\section*{Question}

I am modelling the reflow of a doped-glass film, bonded to a rigid substrate, in steam at 800 $^\circ$C. The film is 500 nm thick. Its surface carries a ripple of wavelength 2000 nm and amplitude 20 nm, and the hold lasts 1800 s. For a ripple of wavenumber $k$ on a film of thickness $h$, surface tension $\gamma$ and viscosity $\eta$, I was given the decay rate
\begin{equation}
\Gamma=\frac{\gamma k}{2\eta}\,
\frac{\sinh(2kh)-2kh}{\cosh(2kh)+1+2(kh)^2}.
\label{eq:law}
\end{equation}
Is there a model with just a few basis functions that gives this law in full, and not merely its thick-film and thin-film limits? What does it predict for my film?

\section*{Answer}

Yes. One ripple and two basis functions suffice, and the whole problem reduces to a $2\times2$ linear system.

\subsection*{The model}

The glass is an incompressible Newtonian liquid with uniform $\eta$ and $\gamma$. Inertia and gravity are left out, and the gas exerts a uniform pressure. The substrate is at $z=0$ and the free surface at $z=h+a(t)\cos kx$, with $ka\ll1$ and $a\ll h$, so I keep terms of first order in $a$ and impose the surface conditions at $z=h$.

Write $s=kz$ and $q=kh$, and let a prime denote $d/ds$. The velocity
\begin{equation}
w=\varphi(s)\cos kx,\qquad u=-\varphi'(s)\sin kx
\end{equation}
satisfies $\partial_xu+\partial_zw=0$. The $x$ component of the Stokes equation gives the pressure in excess of its flat-film value,
\begin{equation}
p=\eta k\,(\varphi'''-\varphi')\cos kx ,
\end{equation}
and the $z$ component then requires
\begin{equation}
\varphi''''-2\varphi''+\varphi=0 .
\end{equation}
Its four solutions are $\cosh s$, $\sinh s$, $s\cosh s$ and $s\sinh s$. No slip at the substrate means $\varphi(0)=\varphi'(0)=0$, which leaves two combinations:
\begin{equation}
\varphi=A\,s\sinh s+B\,(s\cosh s-\sinh s).
\label{eq:basis}
\end{equation}

\subsection*{The two surface conditions}

The free surface carries no shear stress, so $\varphi''(q)+\varphi(q)=0$. The liquid pressure minus the viscous normal stress, $p-2\eta\,\partial_zw$, balances the capillary pressure $\gamma k^2a\cos kx$, which is positive under a crest. Hence
\begin{equation}
\eta k\,[\varphi'''(q)-3\varphi'(q)]=\gamma k^2a .
\end{equation}
With $C=\cosh q$ and $S=\sinh q$, inserting \eqref{eq:basis} and dividing out common factors gives
\begin{equation}
\begin{pmatrix} C+qS & qC\\ -qC & C-qS\end{pmatrix}
\begin{pmatrix}A\\B\end{pmatrix}
=\frac{\gamma ka}{2\eta}\begin{pmatrix}0\\1\end{pmatrix}.
\label{eq:two}
\end{equation}
Neither basis function can be dropped. With $B=0$ the first row forces $A=0$, with $A=0$ it forces $B=0$, and either result contradicts the second row when $a\neq0$.

The determinant is $C^2-q^2S^2+q^2C^2=C^2+q^2$, which is positive. The solution is therefore
\begin{equation}
A=-\frac{\gamma ka}{2\eta}\,\frac{qC}{C^2+q^2},\qquad
B=\frac{\gamma ka}{2\eta}\,\frac{C+qS}{C^2+q^2}.
\label{eq:AB}
\end{equation}

\subsection*{The decay rate}

The surface moves with the liquid, so $\dot a=\varphi(q)=AqS+B(qC-S)$. The terms in $q^2CS$ cancel, and $C^2-S^2=1$ leaves
\begin{equation}
\dot a=-\Gamma a,\qquad
\Gamma=\frac{\gamma k}{2\eta}\,f(q),\qquad
f(q)=\frac{SC-q}{C^2+q^2}.
\label{eq:rate}
\end{equation}
Multiply the numerator and denominator of $f$ by 2 and use $2SC=\sinh2q$ and $2C^2=\cosh2q+1$. The result is \eqref{eq:law}, for every $kh>0$.

The limits follow:
\begin{itemize}
\item For $q\to0$, $\sinh2q-2q\to4q^3/3$ and the denominator of \eqref{eq:law} tends to 2. Thus $f\to2q^3/3$ and $\Gamma\to\gamma h^3k^4/(3\eta)$.
\item For $q\to\infty$, the exponentials dominate, $f\to1$ and $\Gamma\to\gamma k/(2\eta)$.
\end{itemize}
Since $SC<C^2$, $f<1$ at any finite thickness: the substrate slows the decay relative to a thick film.

\subsection*{A check through energy}

The surface energy stored by the ripple, per unit area of substrate, is $\gamma k^2a^2/4$. Its loss rate, $\gamma k^2a^2\Gamma/2$, must equal the viscous dissipation. Averaged over $x$, this balance reads
\begin{equation}
\frac{\gamma k^2a^2\Gamma}{2}
=\eta k\int_0^q\left[2\varphi'^2+\tfrac12(\varphi''+\varphi)^2\right]ds .
\end{equation}
Set $\varphi=(\gamma ka/2\eta)\,\psi$. The balance becomes
\begin{equation}
f(q)=\int_0^q\left[2\psi'^2+\tfrac12(\psi''+\psi)^2\right]ds .
\end{equation}
For your film $q=1.57$. Numerical integration with the coefficients \eqref{eq:AB} gives 0.47968, and the closed form \eqref{eq:rate} gives 0.47968.

\subsection*{Numbers for your film}

I take an assumed surface tension of 0.3 N/m and an assumed steam-reflow viscosity of 3 × 10⁸ Pa\,s at 800 $^\circ$C, both constant during the hold. The times below are therefore the model's. Your ripple has $ka=0.0628$ and $a/h=0.0400$ at the start.

The table gives the decay time $1/\Gamma$ from the full law and from each limit. It adds a shorter and a longer ripple on the same film.

\begin{center}
\begin{tabular}{lllll}
\hline
Wavelength (nm) & $kh$ & Full law (s) & Thick limit (s) & Thin limit (s)\\
\hline
500 & 6.28 & 159 & 159 & 0.962\\
2000 & 1.57 & 1330 & 637 & 246\\
10000 & 0.314 & 1.81 × 10⁵ & 3180 & 1.54 × 10⁵\\
\hline
\end{tabular}
\end{center}

In every row the full law gives the longest time. For your ripple, the full time is 2.08 times the thick-limit time and 5.39 times the thin-limit time, so neither limit can replace \eqref{eq:law} here. For the shortest ripple the ratio to the thick limit is 1.0006; for the longest, the ratio to the thin limit is 1.18.

The full law is compared with its thick-film and thin-film limits through the decay time $1/\Gamma$ as the ripple wavelength varies, with $h=500$ nm, $\gamma=0.3$ N/m and $\eta=3 \times 10^{8}$ Pa\,s held fixed. The full curve follows the thick limit at short wavelengths and approaches the thin limit at long ones. Your ripple, marked by the vertical line, lies in the crossover between them, where the full time is well above both limits.

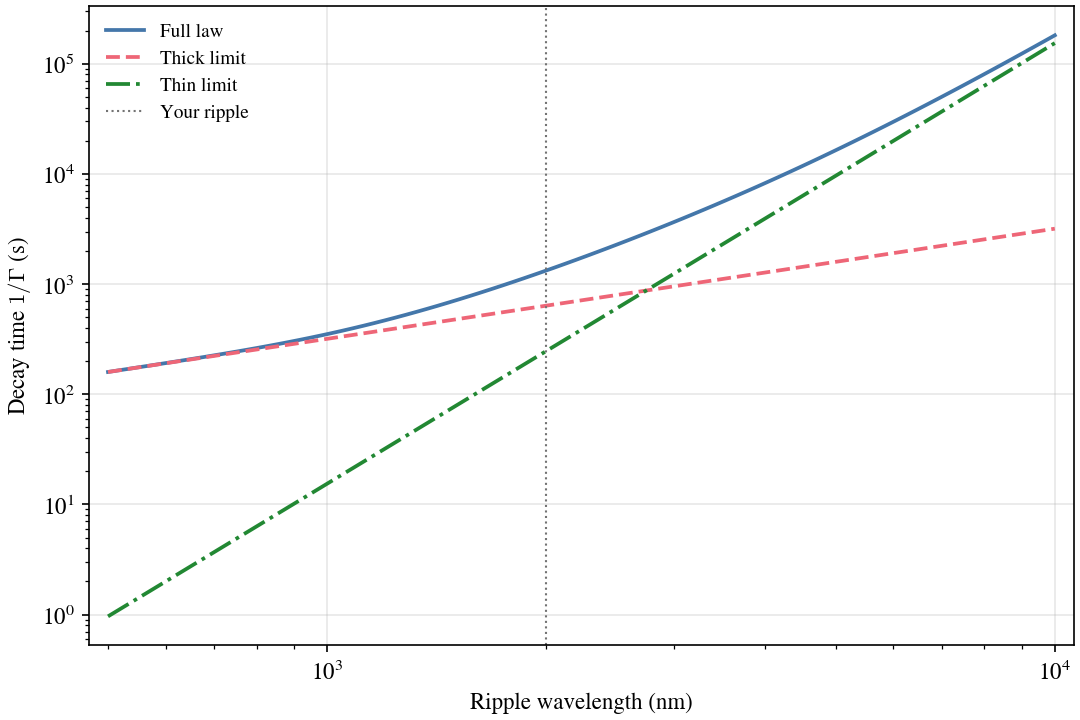

After the hold, your amplitude is
\begin{equation}
a(t)=a(0)\,e^{-\Gamma t},
\end{equation}
which falls from 20 nm to 5.15 nm. To isolate the effect of the reduced viscosity, compare a dry case with the same $\gamma$ and an assumed viscosity of 3 × 10⁹ Pa\,s. The same hold then leaves 17.5 nm. Because $\Gamma\propto1/\eta$ at fixed $\gamma$, $k$ and $h$, the dry case needs 10 times the hold to reach the steam result.

\subsection*{From one ripple to a general profile}

The equations are linear in the surface displacement. A small profile made of several ripples therefore evolves as the sum of those ripples, each with its own $k$ in \eqref{eq:law}. The two-function model is solved once per wavenumber, and no coupling between wavenumbers appears at this order.